\section*{Kosterlitz flow, resistance and $I$--$V$ exponent of a thin film}

\subsection*{One vortex pair}

Premises: an infinite superconducting film, no magnetic screening, no pinning, dilute vortices. The phase $\theta$ has energy $\frac{J}{2}\int(\nabla\theta)^2\,d^2r$. A vortex core has radius $\xi$ (the coherence length) and energy $E_c$. Take $J$ and $E_c$ independent of temperature. Define $K=J/k_BT$, the fugacity $y=\mathrm{e}^{-E_c/k_BT}\ll1$ and $\Phi_0=h/2e$.

A uniform phase gradient $q$ carries the sheet current $j=2\pi Jq/\Phi_0$. A vortex--antivortex pair of separation $r>\xi$, at angle $\varphi$ to the Lorentz force, has energy
\begin{equation}
U=2E_c+2\pi J\ln\frac{r}{\xi}-j\Phi_0\,r\cos\varphi. \label{pair}
\end{equation}
For independent pairs the free energy per area is $Jq^2/2-k_BT\xi^{-4}\int\mathrm{e}^{-U/k_BT}d^2r$. Expand the integrand in $q$ and write the total $q^2$ term as $k_BTK_Rq^2/2$. To order $y^2$, with $\rho=r/\xi$ and $\pi K>2$,
\begin{equation}
K_R^{-1}=K^{-1}+4\pi^3y^2\int_1^\infty\rho^{3-2\pi K}\,d\rho .
\end{equation}
Absorb the shell $1<\rho<\mathrm{e}^{dl}$ into $K^{-1}$, a step that is finite for any $K$. After rescaling $\rho$, the rest keeps its form if $y^2$ gains a factor $\mathrm{e}^{(4-2\pi K)dl}$. At cutoff $\xi\mathrm{e}^{l}$ this gives the Kosterlitz flow
\begin{equation}
\frac{dK^{-1}}{dl}=4\pi^3y^2,\qquad \frac{dy}{dl}=(2-\pi K)\,y, \label{flow}
\end{equation}
with $K_R=K(l\to\infty)$ in the bound phase.

\subsection*{Smallest model: two couplings, quadratic flow}

Put $x=2-\pi K$ and $u=4\pi y$, with bare values $x_0,u_0$. Then $dx/dl=(1-x/2)^2u^2$ and $du/dl=xu$. The model keeps the lowest order about $x=u=0$:
\begin{equation}
\frac{dx}{dl}=u^2,\qquad \frac{du}{dl}=xu,\qquad C=u^2-x^2=\text{const}. \label{model}
\end{equation}
With $\omega=\sqrt{|C|}$, $L=l+l_0$ and $l_0>0$ fixed by $x_0<0$,
\begin{equation}
(x,u)=\begin{cases}
(-\omega\coth\omega L,\ \omega/\sinh\omega L), & C<0,\\
(-1/L,\ 1/L), & C=0,\\
(-\omega\cot\omega L,\ \omega/\sin\omega L), & C>0.
\end{cases}
\end{equation}
For $C\le0$ the fugacity flows to zero and $\pi K_R=2+\omega$. For $C>0$, $x$ crosses zero and the fugacity grows: pairs unbind. The transition temperature $T_{\rm BKT}$ therefore solves $u_0=-x_0\equiv u_c$, and there $\pi K_R=2$.

Let $t=T/T_{\rm BKT}-1$. Differentiating $u_0^2-x_0^2$ gives
\begin{equation}
C=ct+O(t^2),\qquad c=2u_c^2\frac{E_c}{k_BT_{\rm BKT}}+2u_c(2+u_c).
\end{equation}

\subsection*{Resistance above the transition}

Convention: vortices count as free at the scale $l^*$ where $x=1$. Set $\xi_+=\xi\mathrm{e}^{l^*}$ and the free density $n_f=1/(2\pi\xi_+^2)$. Integrating $dx/dl=x^2+\omega^2$,
\begin{equation}
l^*=\frac{1}{\omega}\left[\arctan\frac{1}{\omega}-\arctan\frac{x_0}{\omega}\right]. \label{lstar}
\end{equation}
As $t\to0^+$,
\begin{equation}
l^*=\frac{b}{\sqrt t}-1-\frac{1}{u_c}+O(\sqrt t),\qquad b=\frac{\pi}{\sqrt c}, \label{asym}
\end{equation}
so $\xi_+\propto\xi\,\mathrm{e}^{b/\sqrt t}$. Let free vortices move independently with Bardeen--Stephen friction. With normal-state resistance $R_N$, the Halperin--Nelson law follows:
\begin{equation}
\frac{R}{R_N}=2\pi\xi^2n_f=\mathrm{e}^{-2l^*}\simeq \mathrm{e}^{2+2/u_c}\,\mathrm{e}^{-2b/\sqrt t}. \label{HN}
\end{equation}

\subsection*{Current unbinding below the transition}

The energy \eqref{pair} has a saddle at $\varphi=0$, $r_c=2\pi J/(j\Phi_0)$, with curvatures $\mp2\pi J/r_c^2$. Let the separation diffuse with coefficient $D$, and take $r_c\gg\xi$. In Kramers' harmonic-saddle rate the two curvatures cancel, leaving the escape rate per area
\begin{equation}
\Gamma=D\,\xi^{-4}y^2\left(\frac{\mathrm{e}\,\xi}{r_c}\right)^{2\pi K}.
\end{equation}
Include smaller pairs by running the flow until the cutoff $\xi\mathrm{e}^{l}$ equals $r_c$. Then $j\propto K(l)\,\mathrm{e}^{-l}$ and $\Gamma=Dr_c^{-4}y(l)^2\mathrm{e}^{2\pi K(l)}$. Balance escape against recombination, $\Gamma=\gamma n_f^2$ with constant $\gamma$:
\begin{equation}
n_f\propto y(l)\,\mathrm{e}^{-2l+\pi K(l)}.
\end{equation}
As $j\to0$, $K(l)\to K_R$, so $d\ln j/dl\to-1$ and $d\ln n_f/dl\to-\pi K_R$. With $I\propto j$ and $V\propto jn_f$,
\begin{equation}
a\equiv\lim_{I\to0}\frac{d\ln V}{d\ln I}=1+\pi K_R. \label{exponent}
\end{equation}
The model gives $a=3+\omega\simeq3+(\pi/b)\sqrt{-t}$ for $t\to0^-$. For $t>0$ and $r_c>\xi_+$, pairs of size $r_c$ are already free, so $n_f$ is independent of $j$ and $a=1$. The exponent jumps from 3 to 1 on warming through $T_{\rm BKT}$.

\subsection*{Comparison with the full flow}

With $s=\pi K/2=1-x/2$, the flow \eqref{flow} conserves
\begin{equation}
\tilde C=u^2-g(s),\qquad g(s)=8\left(\frac1s+\ln s-1\right)=x^2+O(x^3).
\end{equation}
The transition lies at $\tilde C=0$ with bare $s_0>1$. Below it, $a=1+2s_R$, where $s_R>1$ solves $g(s_R)=-\tilde C$. Above it,
\begin{equation}
l^*=\int_{x_0}^{1}\frac{dx}{s^2\,[\tilde C+g(s)]}. \label{full}
\end{equation}
Substituting $x=\tilde C^{1/2}v$ gives $\tilde C^{1/2}l^*\to\int_{-\infty}^{\infty}dv/(1+v^2)=\pi$ as $\tilde C\to0^+$. Both square-root laws thus carry over, with $b$ replaced by
\begin{equation}
\tilde b=\frac{\pi}{\sqrt{\tilde c}},\qquad \tilde c=\left[2u_0^2\frac{E_c}{k_BT}+8\left(1-\frac{1}{s_0}\right)\right]_{\tilde C=0}.
\end{equation}

\subsection*{Numbers}

Take a model of an amorphous InO$_x$ film with assumed $J/k_B=1.5$~K and $E_c/k_B=8$~K; all results are the model's. The quadratic flow gives $T_{\rm BKT}=2.078$~K, $u_c=0.268$ and $b=2.37$. The full flow gives $T_{\rm BKT}=2.063$~K and $\tilde b=2.55$. In the table each flow is referred to its own $T_{\rm BKT}$.

The reduced temperature $t$ is varied in the same way in the plot of $R/R_N=\mathrm{e}^{-2l^*}$, at fixed $J/k_B=1.5$~K and $E_c/k_B=8$~K; the resistance falls by many decades as $t\to0^+$. The asymptote in \eqref{HN} lies above the closed form, by a factor of 6.4 at $t=0.1$ and 2.4 at $t=0.02$. The full flow lies below the closed form, by factors of 9.2 and 56 at the same two points, and this gap widens toward the transition because $\tilde b>b$.

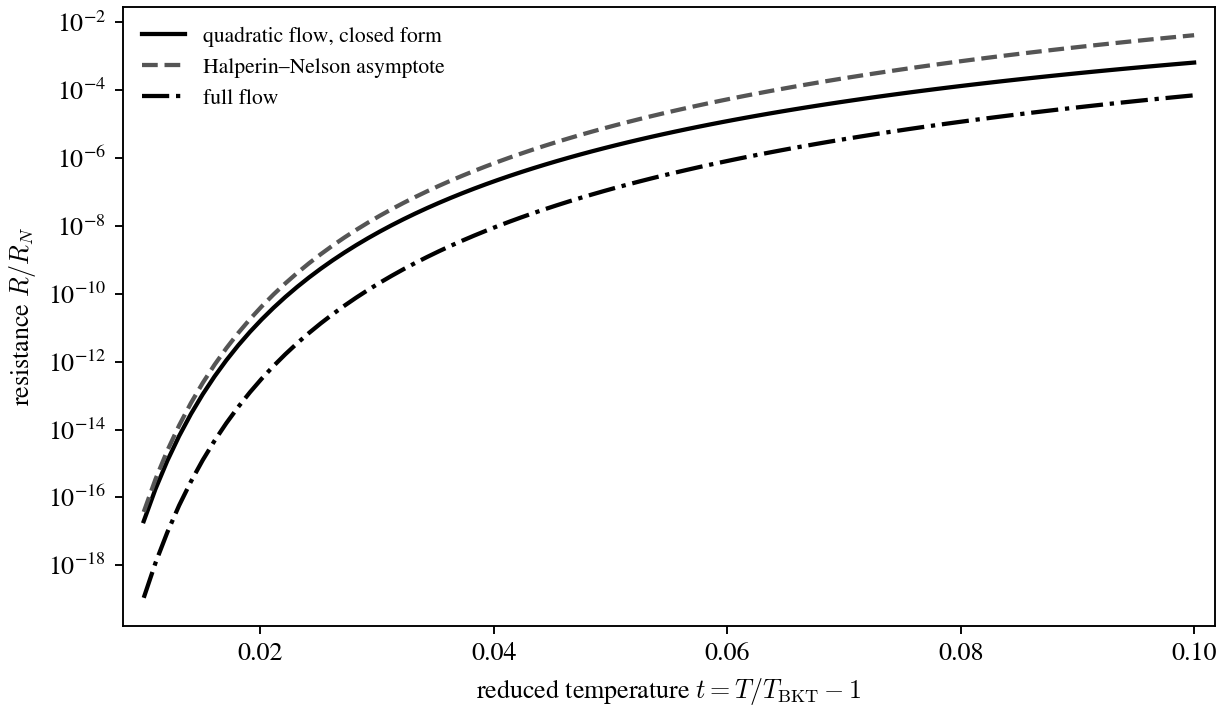

\begin{center}
\begin{tabular}{llccc}
\hline
 & $|t|$ & 0.02 & 0.05 & 0.1\\
\hline
$t>0$ & $l^*$, closed form \eqref{lstar} & 12.43 & 6.52 & 3.67\\
 & $l^*$, asymptote \eqref{asym} & 11.99 & 5.84 & 2.74\\
 & $l^*$, full flow \eqref{full} & 14.44 & 7.97 & 4.78\\
 & $\log_{10}(R/R_N)$, closed form & $-10.79$ & $-5.66$ & $-3.19$\\
\hline
$t<0$ & $a=3+\omega$ & 3.193 & 3.319 & 3.489\\
 & $3+(\pi/b)\sqrt{-t}$ & 3.188 & 3.297 & 3.420\\
 & $a$, full flow & 3.188 & 3.318 & 3.494\\
\hline
\end{tabular}
\end{center}

The coefficient $b$ or $\tilde b$ cancels between the two sides of the transition. In both flows, whatever $J$ and $E_c$,
\begin{equation}
\lim_{t\to0^+}\,[a(-t)-3]\,\ln\frac{R_N}{R(t)}=2\pi .
\end{equation}